# Appendix. Equilibrium conversion and half-yield bound of copper(I) disproportionation

## A.1 Premises and conventions

A copper(I) precursor CuXL consists of one copper atom, one singly charged anionic ligand X and one neutral ligand L. Its disproportionation is the reaction

$$2\,\mathrm{CuXL(g)} \rightleftharpoons \mathrm{Cu(s)} + \mathrm{CuX_2(g)} + 2\,\mathrm{L(g)}. \tag{A1}$$

The subscripts A, B, L and Cu denote the precursor, the copper(II) complex $\mathrm{CuX_2}$, the free neutral ligand and the deposited metal. Amounts of substance are written $n_i$, partial pressures $p_i$, and the total pressure $P$. The gas constant is $R$, and the standard pressure is $p^\circ$ = 100 kPa. Reaction quantities refer to one mole of (A1) as written, that is, to two moles of precursor consumed and one mole of copper deposited.

The derivation rests on five premises.

1. **Closed vessel.** The vessel has a fixed volume $V$ and a uniform temperature $T$, and it exchanges no matter with its surroundings. It initially holds an amount $n_0$ of gaseous precursor and none of the products.
2. **Four species.** Copper and the ligands occur in the four species of (A1) and in no others. The ligands stay intact, the gases neither condense nor adsorb, and the walls are inert.
3. **Ideal gas mixture.** Each gas obeys $p_iV=n_iRT$ and has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$, where $\mu_i^\circ$ is finite and refers to the pure ideal gas at $p^\circ$.
4. **Pure bulk metal.** The copper has unit activity: its chemical potential $\mu_{\mathrm{Cu}}^\circ(T)$ is independent of the pressure and of the amount deposited. Its volume and its surface free energy are set to zero.
5. **Equilibrium.** The reaction can proceed in both directions. By the second law at fixed $T$ and $V$, the equilibrium state is the minimum of the Helmholtz energy over the compositions that conservation of matter allows.

The initial pressure is defined at the reaction temperature, before any precursor has reacted:

$$P_0=\frac{n_0RT}{V}. \tag{A2}$$

The converted fraction $y$ and the copper yield $\eta$ are both referred to the initial amount of precursor:

$$y=\frac{n_0-n_{\mathrm A}}{n_0},\qquad \eta=\frac{n_{\mathrm{Cu}}}{n_0}. \tag{A3}$$

Each precursor molecule carries one copper atom, so $\eta$ is the fraction of the supplied copper that has become metal. A subscript e marks an equilibrium value.

## A.2 Composition as a function of conversion

By premises 1 and 2, the total amounts of copper, of X and of L each keep the initial value $n_0$. Counting each constituent over the species that contain it gives

$$\begin{aligned}
\text{Cu:}\quad & n_{\mathrm A}+n_{\mathrm B}+n_{\mathrm{Cu}}=n_0,\\
\text{X:}\quad & n_{\mathrm A}+2n_{\mathrm B}=n_0,\\
\text{L:}\quad & n_{\mathrm A}+n_{\mathrm L}=n_0.
\end{aligned} \tag{A4}$$

The definition of $y$ gives $n_{\mathrm A}=n_0(1-y)$. The X balance then fixes $n_{\mathrm B}$, the L balance fixes $n_{\mathrm L}$, and the copper balance fixes $n_{\mathrm{Cu}}$:

$$n_{\mathrm A}=n_0(1-y),\qquad n_{\mathrm B}=\frac{n_0y}{2},\qquad n_{\mathrm L}=n_0y,\qquad n_{\mathrm{Cu}}=\frac{n_0y}{2}. \tag{A5}$$

A single variable therefore describes every allowed composition, and (A1) is the one independent reaction among the four species. Its extent is $n_0y/2$. No amount can be negative, which restricts the conversion to $0\le y\le1$.

Because $T$ and $V$ are fixed, each partial pressure equals $P_0n_i/n_0$ by premise 3 and (A2). Hence

$$p_{\mathrm A}=P_0(1-y),\qquad p_{\mathrm B}=\frac{P_0y}{2},\qquad p_{\mathrm L}=P_0y. \tag{A6}$$

Their sum is the total pressure,

$$P=P_0\left(1+\frac y2\right). \tag{A7}$$

The pressure rises with conversion because (A1) replaces two gas molecules by three. The net gain is one gas molecule for each copper atom deposited.

## A.3 Helmholtz energy of the reacting system

The Helmholtz energy is $F=G-PV$, and Euler's relation gives the Gibbs energy as $G=\sum_i n_i\mu_i$. By premise 4 the gas fills the whole volume, so $PV=RT(n_{\mathrm A}+n_{\mathrm B}+n_{\mathrm L})$. With the chemical potentials of premises 3 and 4,

$$F=n_{\mathrm{Cu}}\mu_{\mathrm{Cu}}^\circ+\sum_{i=\mathrm{A,B,L}}n_i\left[\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}-RT\right]. \tag{A8}$$

The standard reaction Gibbs energy and the dimensionless equilibrium constant are defined by

$$\Delta_rG^\circ=\mu_{\mathrm{Cu}}^\circ+\mu_{\mathrm B}^\circ+2\mu_{\mathrm L}^\circ-2\mu_{\mathrm A}^\circ,\qquad K=\exp\left(-\frac{\Delta_rG^\circ}{RT}\right). \tag{A9}$$

The constant $K$ is positive and finite, and it depends on temperature but not on $P_0$.

Insert (A5) and (A6) into (A8), subtract the initial value $F(0)$, and divide by $n_0RT$. The terms fall into three groups.

- The standard chemical potentials contribute $(y/2)\,\Delta_rG^\circ/RT=-(y/2)\ln K$.
- Each mole of gas contributes the common term $\ln(P_0/p^\circ)-1$. The amount of gas has grown by $n_0y/2$, so this group gives $(y/2)[\ln(P_0/p^\circ)-1]$.
- The factors $1-y$, $y/2$ and $y$ inside the logarithms contribute $(1-y)\ln(1-y)+(y/2)\ln(y/2)+y\ln y$.

The first two groups contain $K$ and $P_0$ in the single combination

$$\kappa=\frac{Kp^\circ}{P_0}. \tag{A10}$$

The reduced Helmholtz energy $\varphi=[F(y)-F(0)]/(n_0RT)$ is therefore

$$\varphi(y)=-\frac y2(\ln\kappa+1)+(1-y)\ln(1-y)+\frac y2\ln\frac y2+y\ln y. \tag{A11}$$

Since $x\ln x\to0$ as $x\to0$, this function is continuous on the closed interval $0\le y\le1$, with $\varphi(0)=0$.

## A.4 The equilibrium condition

Differentiating the four terms of (A11) in turn gives

$$\varphi'(y)=-\frac{\ln\kappa+1}{2}-\left[\ln(1-y)+1\right]+\frac12\left[\ln\frac y2+1\right]+\left[\ln y+1\right].$$

The constants add up to $-\tfrac12-1+\tfrac12+1=0$, and the logarithms combine into

$$\varphi'(y)=\frac12\ln\frac{y^3}{2\kappa(1-y)^2}. \tag{A12}$$

A second differentiation gives

$$\varphi''(y)=\frac{3}{2y}+\frac{1}{1-y}=\frac{3-y}{2y(1-y)}. \tag{A13}$$

This is positive for $0<y<1$, so $\varphi'$ is strictly increasing. By (A12), $\varphi'$ tends to $-\infty$ as $y\to0$ and to $+\infty$ as $y\to1$. The intermediate value theorem and the monotonicity together show that $\varphi'$ has one zero in the interval and no other. The function $\varphi$ falls to the left of this zero and rises to the right of it, so the zero is the global minimum. By premise 5 it is the equilibrium conversion $y_e$, and it lies strictly between 0 and 1.

Setting (A12) to zero gives $\kappa=y_e^3/[2(1-y_e)^2]$. With (A10), the equilibrium condition is

$$\boxed{K=\frac{P_0}{p^\circ}\,\frac{y_e^3}{2(1-y_e)^2}} \tag{A14}$$

The same relation can be written for the constant $K_p=Kp^\circ$, which has the dimension of pressure. Comparison with the partial pressures (A6) shows that it is the law of mass action for (A1):

$$K_p=\frac{p_{\mathrm B}\,p_{\mathrm L}^2}{p_{\mathrm A}^2}=\frac{(P_0y_e/2)(P_0y_e)^2}{P_0^2(1-y_e)^2}=\frac{P_0\,y_e^3}{2(1-y_e)^2}. \tag{A15}$$

The cube of $y_e$ comes from the three gaseous product molecules, and the square of $1-y_e$ from the two precursor molecules. The factor $1/2$ arises because one molecule of $\mathrm{CuX_2}$ forms for every two precursor molecules converted.

The depth of the minimum follows from comparing (A11) with (A12), which gives the identity $\varphi=y\varphi'+\ln(1-y)-y/2$. At equilibrium the first term vanishes. With $n_0RT=P_0V$,

$$F(y_e)-F(0)=P_0V\left[\ln(1-y_e)-\frac{y_e}{2}\right]<0. \tag{A16}$$

The pure precursor is thus unstable against partial disproportionation for either sign of $\Delta_rG^\circ$.

If the vessel contains a copper surface from the start, $n_{\mathrm{Cu}}$ is read as the amount added to that surface. By premise 4 the initial metal adds a constant to $F$, and the condition $n_{\mathrm B}\ge0$ still excludes negative $y$. Equations (A14) to (A16) are then unchanged.

## A.5 Explicit solution and limiting forms

Equation (A14) is the cubic $y_e^3=2\kappa(1-y_e)^2$. Both $y_e$ and $1-y_e$ are positive, so the positive square root may be taken:

$$\frac{1-y_e}{y_e^{3/2}}=\frac{1}{\sqrt{2\kappa}}. \tag{A17}$$

The substitution $s=y_e^{-1/2}$, with $s>1$, turns this into a cubic without a quadratic term,

$$s^3-s=\frac{1}{\sqrt{2\kappa}}. \tag{A18}$$

The left side increases from zero as $s$ increases from 1. It takes the value $2/(3\sqrt3)$ at $s=2/\sqrt3$, which corresponds to $\kappa=27/8$ and $y_e=3/4$. This point separates two cases.

For $\kappa\ge27/8$ the root lies in $1<s\le2/\sqrt3$, and it can be written $s=(2/\sqrt3)\cos\theta$ with $0\le\theta<\pi/6$. The identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ gives

$$s^3-s=\frac{2}{3\sqrt3}\cos3\theta,$$

so that (A18) becomes $\cos3\theta=\sqrt{27/(8\kappa)}$. Because $3\theta$ lies between 0 and $\pi/2$, the principal value of the inverse cosine applies.

For $\kappa\le27/8$ the root has $s\ge2/\sqrt3$, and it can be written $s=(2/\sqrt3)\cosh\theta$ with $\theta\ge0$. The identity $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$ leads in the same way to $\cosh3\theta=\sqrt{27/(8\kappa)}$. Returning to $y_e=s^{-2}$,

$$y_e=\begin{cases}
\dfrac{3}{4\cos^2\left(\frac13\arccos\sqrt{27/(8\kappa)}\right)}, & \kappa\ge27/8,\\[3ex]
\dfrac{3}{4\cosh^2\left(\frac13\operatorname{arcosh}\sqrt{27/(8\kappa)}\right)}, & \kappa\le27/8.
\end{cases} \tag{A19}$$

The behaviour at small and large $\kappa$ follows from two rearrangements of (A17):

$$y_e=(2\kappa)^{1/3}(1-y_e)^{2/3},\qquad 1-y_e=\frac{y_e^{3/2}}{\sqrt{2\kappa}}. \tag{A20}$$

The factors $(1-y_e)^{2/3}$ and $y_e^{3/2}$ are both smaller than 1. For every $\kappa>0$, therefore,

$$1-\frac{1}{\sqrt{2\kappa}}<y_e<(2\kappa)^{1/3}. \tag{A21}$$

The upper bound forces $y_e\to0$ as $\kappa\to0$, and the lower bound forces $y_e\to1$ as $\kappa\to\infty$. In each limit the corresponding factor in (A20) tends to 1, which gives the asymptotic forms

$$y_e\sim\left(\frac{2Kp^\circ}{P_0}\right)^{1/3}\quad(\kappa\to0),\qquad 1-y_e\sim\left(\frac{P_0}{2Kp^\circ}\right)^{1/2}\quad(\kappa\to\infty). \tag{A22}$$

## A.6 Dependence on initial pressure and temperature

The logarithm of the equilibrium condition is $\ln\kappa=3\ln y_e-2\ln(1-y_e)-\ln2$. Its derivative with respect to $y_e$ is $3/y_e+2/(1-y_e)$, and the reciprocal of this is

$$\frac{dy_e}{d\ln\kappa}=\frac{y_e(1-y_e)}{3-y_e}>0. \tag{A23}$$

At fixed temperature $K$ is constant and $\kappa$ is inversely proportional to $P_0$, so

$$\left(\frac{\partial y_e}{\partial\ln P_0}\right)_T=-\frac{y_e(1-y_e)}{3-y_e}. \tag{A24}$$

A larger initial pressure therefore lowers the converted fraction. The amount of metal deposited at equilibrium is $n_{\mathrm{Cu}}=P_0Vy_e/(2RT)$, and its logarithmic derivative is

$$\left(\frac{\partial\ln n_{\mathrm{Cu}}}{\partial\ln P_0}\right)_{T,V}=1-\frac{1-y_e}{3-y_e}=\frac{2}{3-y_e}. \tag{A25}$$

This exponent lies between $2/3$ and 1. A larger charge of precursor deposits more copper, but less than in proportion to the charge.

For the temperature dependence, consider a sealed vessel with $n_0$ and $V$ fixed. The van 't Hoff equation gives $d\ln K/dT=\Delta_rH^\circ/(RT^2)$, where $\Delta_rH^\circ$ is the standard reaction enthalpy at $T$. By (A2), $P_0$ is proportional to $T$, which adds $-1/T$ to the derivative of $\ln\kappa$. The chain rule with (A23) gives

$$\left(\frac{\partial y_e}{\partial T}\right)_{n_0,V}=\frac{y_e(1-y_e)}{3-y_e}\,\frac{\Delta_rH^\circ-RT}{RT^2}. \tag{A26}$$

The difference $\Delta_rH^\circ-RT$ is the standard internal energy of reaction, since (A1) produces a net one mole of ideal gas. Heating the sealed vessel raises the conversion when this energy is positive and lowers it when it is negative.

## A.7 The half-yield bound

Subtracting the copper balance in (A4) from the X balance gives

$$n_{\mathrm{Cu}}=n_{\mathrm B}. \tag{A27}$$

The X balance is also the electron balance. Copper has the oxidation number $+1$ in A, $+2$ in B and 0 in the metal, so $n_{\mathrm A}+2n_{\mathrm B}=n_0$ states that the sum of the oxidation numbers is conserved. Each copper(I) centre reduced to metal takes one electron from a second centre, which remains in the gas as $\mathrm{CuX_2}$.

With (A27), the copper balance becomes $n_{\mathrm A}+2n_{\mathrm{Cu}}=n_0$. Since $n_{\mathrm A}\ge0$,

$$\boxed{\eta=\frac y2\le\frac12} \tag{A28}$$

This step uses the copper and X balances and no thermodynamic premise. The bound therefore holds at every stage of the reaction, whatever the rates. It also holds if L is added or removed, because the L balance was not used. If gas is withdrawn from the vessel, the copper and X balances remain valid when $n_{\mathrm A}$ and $n_{\mathrm B}$ include the withdrawn amounts, so pumping away the products cannot raise the yield above one half either.

At equilibrium in the closed vessel $y_e<1$, and the inequality is strict. Dividing the second relation in (A20) by 2 gives the shortfall and an upper bound on it:

$$0<\frac12-\eta_e=\frac{y_e^{3/2}}{\sqrt{8\kappa}}<\sqrt{\frac{P_0}{8Kp^\circ}}. \tag{A29}$$

The right side tends to zero with $P_0$. One half is thus the least upper bound of the equilibrium yield, approached as $P_0\to0$ and not attained at any positive $P_0$.

Let $\eta_*$ be a target yield between 0 and $1/2$. Putting $y_e=2\eta_*$ in (A14) gives the initial pressure $P_*$ at which the target is met. By (A24) the yield is larger at every lower pressure, so $\eta_e\ge\eta_*$ is equivalent to

$$P_0\le P_*=Kp^\circ\,\frac{(1-2\eta_*)^2}{4\eta_*^3}. \tag{A30}$$

The yield also determines the total pressure in the closed vessel, because (A7) and (A28) give $\eta=P/P_0-1$. The half-yield bound is then the same statement as $P\le3P_0/2$. Inserting $y_e=2(P_e/P_0-1)$ into (A15) expresses the equilibrium constant through the initial and final pressures:

$$K_p=\frac{4(P_e-P_0)^3}{(3P_0-2P_e)^2}. \tag{A31}$$

The role of premise 2 in the bound appears when a reagent is admitted that transfers an amount $zn_0$ of X into a copper-free product. The X balance becomes $n_{\mathrm A}+2n_{\mathrm B}+zn_0=n_0$, so $n_{\mathrm B}=n_0(y-z)/2$. The copper balance is unchanged and gives

$$\eta=\frac{y+z}{2}. \tag{A32}$$

A yield above one half then requires $z>1-y$: more X must have passed into the copper-free product than remains in unconverted precursor. Premise 2 sets $z=0$ and returns (A28).

## A.8 Numerical illustration: Cu(hfac)(cod) at 420 K

Let X be hexafluoroacetylacetonate (hfac) and L be 1,5-cyclooctadiene (cod), so that (A1) reads

$$2\,\mathrm{Cu(hfac)(cod)(g)}\rightleftharpoons\mathrm{Cu(s)}+\mathrm{Cu(hfac)_2(g)}+2\,\mathrm{cod(g)}.$$

A vessel of volume 1000 cm³ is charged to $P_0$ = 100 Pa at $T$ = 420 K. Premises 1 to 5 are adopted, together with an assumed standard reaction enthalpy $\Delta_rH^\circ$ = 80 kJ/mol and an assumed standard reaction entropy $\Delta_rS^\circ$ = 150 J/(mol K) at this temperature. These two parameters define a model system, and the equilibrium values below are those of the model, not measured properties of the compound.

The standard reaction Gibbs energy is $\Delta_rG^\circ=\Delta_rH^\circ-T\Delta_rS^\circ$ = 17 kJ/mol. Equation (A9) gives $K$ = 0.00769, or $K_p$ = 769 Pa, and (A10) gives $\kappa$ = 7.69. This exceeds $27/8$, so the first branch of (A19) applies. The equilibrium conversion is $y_e$ = 0.813, and the copper yield is $\eta_e$ = 0.407. More than half of the precursor is converted although $\Delta_rG^\circ$ is positive.

By (A6), the equilibrium gas contains Cu(hfac)(cod) at 18.7 Pa, $\mathrm{Cu(hfac)_2}$ at 40.7 Pa and cod at 81.3 Pa. The total pressure is 140.7 Pa. Of the 2.86 × 10⁻⁵ mol of copper supplied, 1.16 × 10⁻⁵ mol is deposited, and an equal amount is held in the gas as $\mathrm{Cu(hfac)_2}$. By (A16), the Helmholtz energy falls by 0.208 J. Because $\Delta_rH^\circ>RT$, heating the sealed vessel raises the conversion, at the rate of 0.00363 per kelvin given by (A26).

The table gives the results for the same model and vessel at four initial pressures. The last row has $\kappa<27/8$ and uses the second branch of (A19).

| $P_0$ (Pa) | $\kappa$ | $y_e$ | $\eta_e$ | $\frac12-\eta_e$ | Bound (A29) | $n_{\mathrm{Cu}}$ (mol) |
|---|---|---|---|---|---|---|
| 1 | 769 | 0.975 | 0.488 | 0.0123 | 0.0128 | 1.40 × 10⁻⁷ |
| 10 | 76.9 | 0.928 | 0.464 | 0.0360 | 0.0403 | 1.33 × 10⁻⁶ |
| 100 | 7.69 | 0.813 | 0.407 | 0.0935 | 0.128 | 1.16 × 10⁻⁵ |
| 1000 | 0.769 | 0.613 | 0.306 | 0.194 | 0.403 | 8.78 × 10⁻⁵ |

As the initial pressure rises, the yield falls and the deposited amount grows, in agreement with (A24) and (A25). In each row the shortfall from one half is positive and smaller than its bound. By (A30), a target yield of 0.49 requires an initial pressure of at most 0.653 Pa, and at that pressure the vessel deposits 9.17 × 10⁻⁸ mol of copper.

The plot below shows the equilibrium yield $\eta_e$ of the model against the initial pressure at $T$ = 420 K, together with the lower bound $\frac12-\sqrt{P_0/(8Kp^\circ)}$ that follows from (A29). As $P_0$ falls, the yield approaches one half without reaching it, and it exceeds the target of 0.49 to the left of the marked pressure $P_*$. The lower bound follows the exact yield closely at low pressure and falls increasingly below it as the pressure rises.

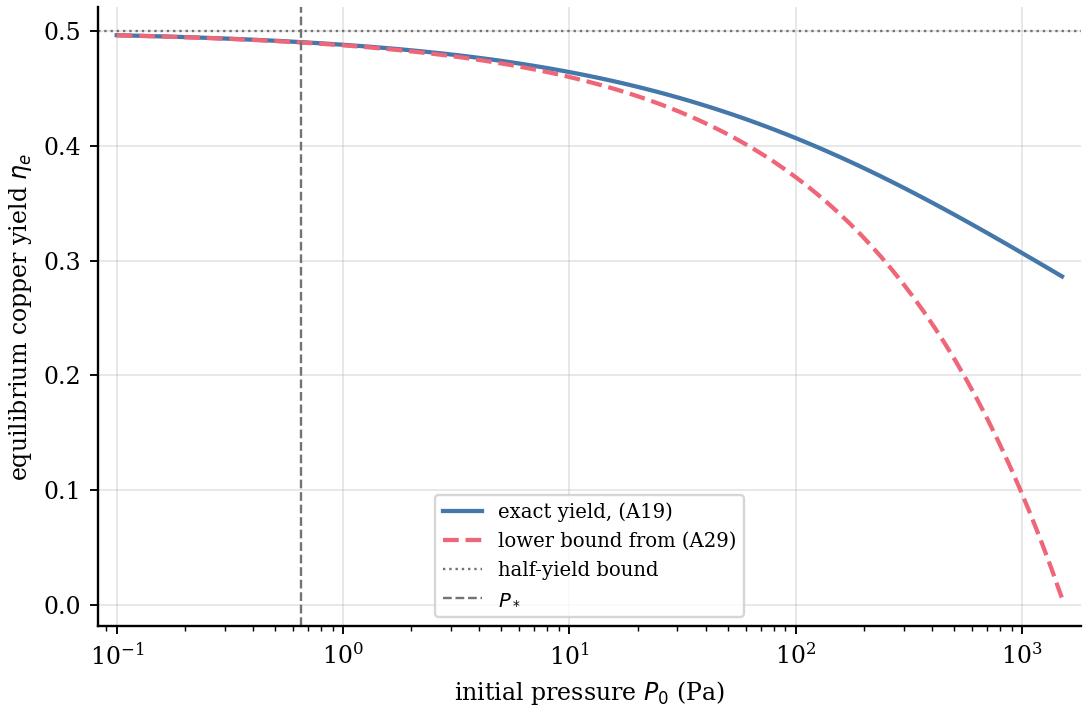

